# Choosing film thickness and defect level for a phonon transport test

A Monte Carlo calculation of heat flow through a film follows packets of phonon energy from one contact until either contact absorbs them. Suppose you want a film to test such a code. It should be thin enough that over half of the bulk conductivity $\kappa$ belongs to free paths longer than the thickness $L$. It should also be thick enough that a packet collides at least ten times on average, so that the rule for redrawing its mode is exercised.

The map covers both demands for a gallium nitride model with three acoustic branches, linear dispersion and scattering rate $1/\tau=a\omega^2+b\omega^4$. The first term is phonon–phonon scattering, the second scattering by defects. Solid lines give the percentage of bulk $\kappa$ from paths longer than $L$; dashed lines give the mean collisions per packet.

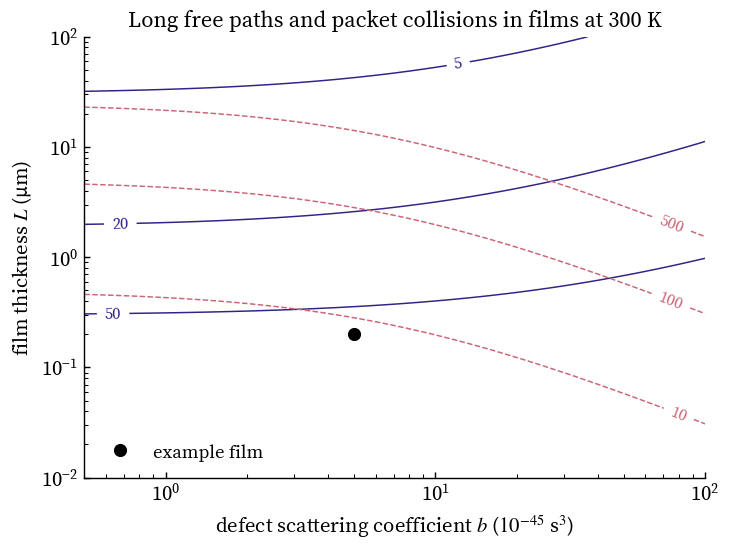

**Dashed lines: count collisions in equilibrium.** Hold both absorbing contacts at the same small temperature rise $\Delta T$. The film then has that rise everywhere. Per unit area and time, energy $WL\,\Delta T$ collides, where $W=\sum C_i/\tau_i$ and $C_i$ is the heat capacity of mode group $i$. The contacts together emit $2G_b\Delta T$, with $G_b=\frac14\sum C_iv_i$ and $v_i$ the speed. The mean count is therefore

$$n=\frac{WL}{2G_b}.$$

Defects leave $G_b$ alone and add to $W$ a term linear in $b$. At fixed $n$,

$$L\propto\frac{n}{1+b/b_0},$$

so all dashed lines are one curve, shifted vertically. The edges of the map give $b_0$. The 100 line falls from about 4.6 µm to 0.31 µm, a factor of 15. Solving $(1+100/b_0)/(1+0.5/b_0)=15$ gives $b_0\approx7$ in the axis unit. There, defects and phonon–phonon scattering contribute equally to the collisions.

**Solid lines: weight by $\tau$ instead of $1/\tau$.** Conductivity sums $C_iv_i^2\tau_i$. At long wavelengths the number of modes per wave-number interval grows as $\omega^2$, which cancels the $\omega^2$ in the phonon–phonon rate. Each interval of wave number $k$ then carries the same conductivity. Paths longer than $L$ belong to $k$ below a limit proportional to $L^{-1/2}$, so a fourfold smaller share needs a sixteenfold thicker film. Test this at the left edge: the 20 line starts near 2 µm; compare the starting height of the 5 line.

Defects multiply the contribution at each frequency by $1/(1+b\omega^2/a)$. Short waves lose most, so bulk $\kappa$ shrinks while its long-wave part largely survives. The long-path *share* grows, although no mode conducts better, and a thicker film is needed to bring it back to the same percentage. Hence the solid lines climb. The 50 line climbs least, because its share reaches up to frequencies that defects also weaken.

**The choice.** The two families weight the same lifetimes in opposite ways, and defects drive them apart. The test film must lie below the solid 50 line and above the dashed 10 line. These lines cross towards the left of the map, and only to the right of that crossing is there room between them. Read its $b$ first: it is the lowest defect coefficient that can serve.

The black example film has enough long-path conduction but too few collisions. Thickening it at its present $b=5$ works only within a narrow interval. Doubling $b$ to 10 opens the interval to roughly 0.2–0.4 µm. A thickness of 0.3 µm sits well inside it and, since $n\propto L$, gives about $10\times0.3/0.2=15$ collisions per packet.

The upper limit and the lower limit differ in how they respond to the missing optical modes. A rough estimate of these modes adds only about 1 W/mK to the example's bulk 242 W/mK, but raises its collision count from 7 to 58, because slow, short-lived modes weigh heavily in $W$. For a table that includes them, recompute the dashed lines before fixing the minimum thickness. Real, curved dispersion shifts both families, so use the map to set up this model test, and a consistent phonon table to design a device.